\section*{Finite barriers and the subband masses of a film of arbitrary orientation}

\subsection*{Statement}

Consider independent electrons in one parabolic valley with a symmetric, positive-definite mass tensor $M$. The film occupies $0<z<L$, its unit normal $\mathbf n$ points along $z$, its potential is flat, and different valleys are uncoupled. Wave vectors are measured from the valley centre and energies from the valley minimum. Between hard walls the subband edges and masses are
\begin{equation}
E_j^\infty=\frac{\hbar^2\pi^2j^2}{2m_zL^2},\qquad
\frac1{m_z}=\mathbf n\cdot M^{-1}\mathbf n,\qquad
m_d=\sqrt{\frac{\det M}{m_z}},
\label{eq:hard}
\end{equation}
with $j=1,2,\dots$ Each subband holds $m_d/(2\pi\hbar^2)$ states per unit area and energy, per spin and valley, whether or not $M^{-1}$ has off-diagonal elements in the frame of the film.

The assumption examined here is the hard wall. Replace it on both sides by a barrier of height $V_0$ and isotropic mass $m_b$, whose band minimum lies at the same wave vector as the valley. Take the envelope Hamiltonian to be
\begin{equation}
H=\tfrac12\,\mathbf p\cdot W(z)\,\mathbf p+V(z),
\label{eq:H}
\end{equation}
with $W=M^{-1}$, $V=0$ in the film and $W=\mathbf 1/m_b$, $V=V_0$ outside. This operator ordering is a premise, and it fixes the interface conditions. Define
\begin{equation}
\delta=\frac{\hbar}{m_z}\sqrt{\frac{m_b}{2V_0}},\qquad \eta=\frac{2\delta}{L}.
\label{eq:delta}
\end{equation}
For large $V_0$ at fixed $j$, $L$ and masses, the subband edges are
\begin{equation}
E_j=\frac{E_j^\infty}{(1+\eta)^2}\left[1+O(\eta^3)\right]
=E_j^\infty\left[1-2\eta+O(\eta^2)\right].
\label{eq:level}
\end{equation}
The first correction thus moves each wall outward by $\delta$. The density-of-states mass at the edge of subband $j$ becomes $m_{d,j}$, where
\begin{equation}
\frac{m_{d,j}}{m_d}-1=P_j\left(1-\frac{m_1+m_2}{2m_b}\right)+O(P_j^2),\qquad
P_j=\frac{\eta\,E_j^\infty}{(1+\eta)^3V_0}\left[1+O(\eta^2)\right].
\label{eq:mass}
\end{equation}
Here $P_j$ is the probability of finding the electron in the barriers, and $m_1$, $m_2$ are the eigenvalues of the in-plane $2\times2$ block of $M$. The relative correction to the level is of order $\eta\propto L^{-1}$, and that to the mass is of order $\eta^3\propto L^{-3}$.

\subsection*{Where the hard wall enters}

Split $W$ into its in-plane block $A$, the column $\mathbf b=(W_{xz},W_{yz})^{T}$ and the element $w=W_{zz}$, which equals $1/m_z$ in the film. The in-plane wave vector $\mathbf k$ is conserved. Completing the square in \eqref{eq:H} gives
\begin{equation}
H=\frac12\left(p_z+\frac{\hbar\,\mathbf b\cdot\mathbf k}{w}\right)w\left(p_z+\frac{\hbar\,\mathbf b\cdot\mathbf k}{w}\right)
+\frac{\hbar^2}{2}\,\mathbf k\cdot S\,\mathbf k+V,\qquad
S=A-\frac{\mathbf b\,\mathbf b^{T}}{w}.
\end{equation}
Write the envelope as $\psi(z)=\varphi(z)\exp[-i\int_0^z(\mathbf b\cdot\mathbf k/w)\,dz']$. The phase is continuous across the interfaces and removes the shift of $p_z$, leaving
\begin{equation}
-\frac{\hbar^2}{2}\,(w\varphi')'+\left[V(z)+\frac{\hbar^2}{2}\,\mathbf k\cdot S(z)\,\mathbf k\right]\varphi=E\varphi .
\label{eq:oned}
\end{equation}
Both $\varphi$ and $w\varphi'$ are continuous. In the barriers $S=\mathbf 1/m_b$; its value in the film is denoted by $S_f$. Block inversion of $W$ shows that $S_f^{-1}$ is the in-plane block of $M$, and the block determinant $\det W=w\det S$ gives
\begin{equation}
m_1m_2=\frac1{\det S_f}=\frac{\det M}{m_z}.
\label{eq:det}
\end{equation}

No property of the walls has been used so far. The hard wall now enters twice. First, it sets $\varphi(0)=\varphi(L)=0$, which yields $E_j^\infty$. Second, it keeps the electron in a region of constant $S$, so that the term in $\mathbf k$ adds the same energy $\epsilon=\hbar^2\mathbf k\cdot S_f\mathbf k/2$ to every level. A contour of constant $\epsilon$ is an ellipse of area $2\pi\epsilon\sqrt{m_1m_2}/\hbar^2$. Dividing by $(2\pi)^2$ and differentiating with respect to $\epsilon$ gives the density of states $\sqrt{m_1m_2}/(2\pi\hbar^2)$, which with \eqref{eq:det} proves \eqref{eq:hard}.

The second step holds for any confining $V(z)$ if the mass tensor is the same everywhere. A change of $m_d$ therefore requires both penetration into the barrier and a different $S$ there.

\subsection*{Proof of the level shift}

At $\mathbf k=0$ a bound state has $\varphi=C\sin(qz+\theta)$ in the film and decays as $e^{-\kappa s}$ with the distance $s$ into either barrier, where
\begin{equation}
E=\frac{\hbar^2q^2}{2m_z}=V_0-\frac{\hbar^2\kappa^2}{2m_b}.
\end{equation}
Continuity of $w\varphi'/\varphi$ at $z=0$ gives $\tan\theta=m_bq/(m_z\kappa)$ with $0<\theta<\pi/2$. The same condition at $z=L$ gives $qL+2\theta=j\pi$. Put $x=qL$, $r=m_z/m_b$ and $t=q\delta=\eta x/2$. Then $E/V_0=rt^2$, and the quantization condition reads
\begin{equation}
x+2\arctan\frac{t}{\sqrt{1-rt^2}}=j\pi,\qquad
E_j=E_j^\infty\left(\frac{x}{j\pi}\right)^2 .
\label{eq:root}
\end{equation}
The left side increases with $x$, so each bound subband has one root. For small $t$ and $rt^2$, that is, for small $j\pi\eta/2$ and $E_j^\infty/V_0$, the arctangent equals $t+(r/2-1/3)t^3+O(t^5)$. Hence
\begin{equation}
(1+\eta)\,x+\frac{3r-2}{24}\,\eta^3x^3+O(\eta^5)=j\pi .
\end{equation}
One iteration, followed by squaring, gives
\begin{equation}
E_j=\frac{E_j^\infty}{(1+\eta)^2}\left[1-\frac{3r-2}{12}\,j^2\pi^2\eta^3+O(\eta^4)\right],
\label{eq:third}
\end{equation}
which proves \eqref{eq:level} and supplies its leading remainder.

\subsection*{Proof of the mass shift}

The bound levels of \eqref{eq:oned} are nondegenerate. First-order perturbation theory in the term containing $\mathbf k$ averages $S(z)$ over the state at $\mathbf k=0$:
\begin{equation}
E_j(\mathbf k)=E_j+\frac{\hbar^2}{2}\,\mathbf k\cdot\left[(1-P_j)S_f+\frac{P_j}{m_b}\mathbf 1\right]\mathbf k+O(k^4).
\end{equation}
The bracket has the same principal axes as $S_f$. The inverse square root of its determinant is $m_{d,j}$, so
\begin{equation}
\frac{m_{d,j}}{m_d}=\left[\left(1-P_j+P_j\frac{m_1}{m_b}\right)\left(1-P_j+P_j\frac{m_2}{m_b}\right)\right]^{-1/2}.
\label{eq:mfull}
\end{equation}
Expansion in $P_j$ gives the first part of \eqref{eq:mass}.

The integral of $\varphi^2$ is $C^2[L/2+\sin2\theta/(2q)]$ over the film and $C^2\sin^2\theta/\kappa$ over the two barriers together. Therefore
\begin{equation}
P_j=\frac{\sin^2\theta}{\sin^2\theta+\kappa L/2+\kappa\sin2\theta/(2q)}.
\label{eq:P}
\end{equation}
Its expansion follows from the Hellmann--Feynman theorem, $P_j=\partial E_j/\partial V_0$. The root of \eqref{eq:root} is analytic in $\eta$ near zero, so \eqref{eq:third} may be differentiated term by term. With $\partial\eta/\partial V_0=-\eta/(2V_0)$ this gives the second part of \eqref{eq:mass}. Since $E_j^\infty/V_0=r(j\pi\eta/2)^2$, the probability $P_j$ is of order $\eta^3$.

\subsection*{Size in a model of germanium L valleys in a (111) film}

Model the L valleys as four ellipsoids of revolution with axes along the $\langle111\rangle$ directions. Their assumed longitudinal and transverse masses are $m_l=1.6\,m_e$ and $m_t=0.08\,m_e$, where $m_e$ is the free-electron mass. The barrier has an assumed height $V_0=2$ eV and an assumed mass $m_b=0.3\,m_e$. All numbers below are results of this model.

A valley with unit axis $\mathbf u$ at an angle $\gamma$ to $\mathbf n$ has $M=m_t\mathbf 1+(m_l-m_t)\mathbf u\mathbf u^{T}$, and so
\begin{equation}
\frac1{m_z}=\frac{\cos^2\gamma}{m_l}+\frac{\sin^2\gamma}{m_t},\qquad
m_1=m_t,\qquad m_2=m_t+(m_l-m_t)\sin^2\gamma .
\end{equation}
One valley is normal to the film, with $m_z=m_l$ and $m_1=m_2=m_d=m_t$. The other three are oblique, with $\cos^2\gamma=1/9$ and $\mathbf b\neq0$. They have $m_z=0.0894\,m_e$, $m_2=1.43\,m_e$ and $m_d=0.338\,m_e$.

Equation \eqref{eq:delta} gives $\delta=0.0472$ nm for the normal valley and $\delta=0.845$ nm for the oblique ones. The first-order relative shift $2\eta$ reaches one tenth at thicknesses of $1.89$ nm and $33.8$ nm respectively. The table lists the lowest subband of each kind of valley at two thicknesses, with energies in meV and $\Delta=m_{d,1}/m_d-1$.

\begin{center}
\begin{tabular}{lcccc}
\hline
 & \multicolumn{2}{c}{$L=5$ nm} & \multicolumn{2}{c}{$L=10$ nm}\\
 & normal & oblique & normal & oblique\\
\hline
$\eta$ & $0.0189$ & $0.338$ & $0.00945$ & $0.169$\\
$E_1^\infty$ & $9.40$ & $168$ & $2.35$ & $42.0$\\
$E_1^\infty(1-2\eta)$ & $9.05$ & $54.5$ & $2.31$ & $27.8$\\
$E_1^\infty/(1+\eta)^2$ & $9.06$ & $93.9$ & $2.31$ & $30.8$\\
$E_1$ from \eqref{eq:root} & $9.05$ & $95.2$ & $2.31$ & $30.8$\\
$10^3P_1$ from \eqref{eq:P} & $0.0845$ & $11.3$ & $0.0108$ & $2.18$\\
$10^3\Delta$ from \eqref{eq:mass} & $0.0616$ & $-18.0$ & $0.00792$ & $-3.38$\\
$10^3\Delta$ from \eqref{eq:mfull} and \eqref{eq:P} & $0.0619$ & $-16.6$ & $0.00793$ & $-3.28$\\
\hline
\end{tabular}
\end{center}

At $L=5$ nm the finite barrier lowers the normal level by $3.7$\,\% and the oblique level by $43$\,\%. The linear term overestimates the latter shift, giving $68$\,\%, whereas the largest relative deviation of the form with displaced walls from the root of \eqref{eq:root} in the four columns is $1.4$\,\%. The normal valley remains the lowest, but its separation from the oblique valleys falls from $159$ meV to $86.2$ meV.

Equation \eqref{eq:level} replaces the finite barriers by hard walls moved outward by $\delta$, and the plot compares this form and its linear term with the root of \eqref{eq:root} for the oblique valleys, showing $E_1/E_1^\infty$ against $L$ at $V_0=2$ eV and $m_b=0.3\,m_e$. The form with displaced walls follows the root closely over the whole range, whereas the linear term falls increasingly below it in films thinner than about $34$ nm, where $2\eta$ exceeds one tenth. The level of the normal valley, with its much smaller $\delta$, stays close to the hard-wall value throughout.

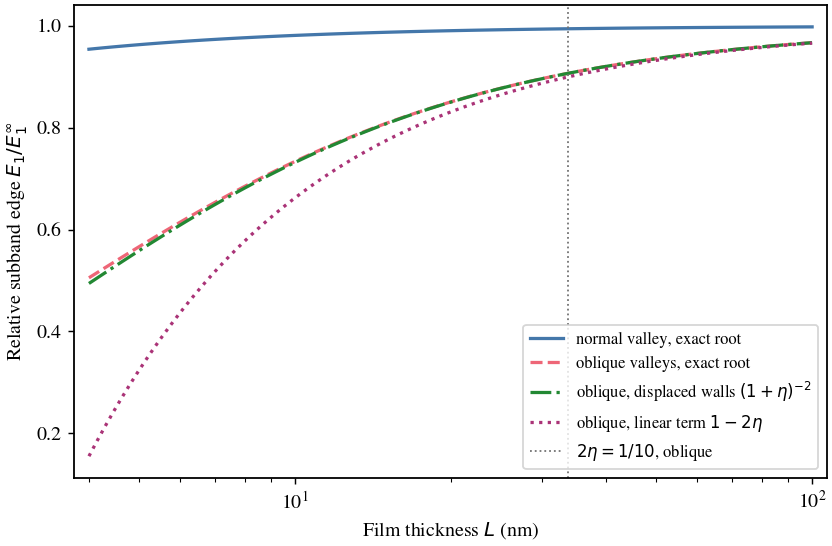

The mass shift has opposite signs in the two kinds of valley, because $(m_1+m_2)/2$ is smaller than $m_b$ in the normal valley and larger in the oblique ones. At $L=5$ nm the density-of-states mass rises by $0.0062$\,\% in the former and falls by $1.7$\,\% in the latter. In all four columns the relative change of the mass is less than a tenth of the relative change of the level.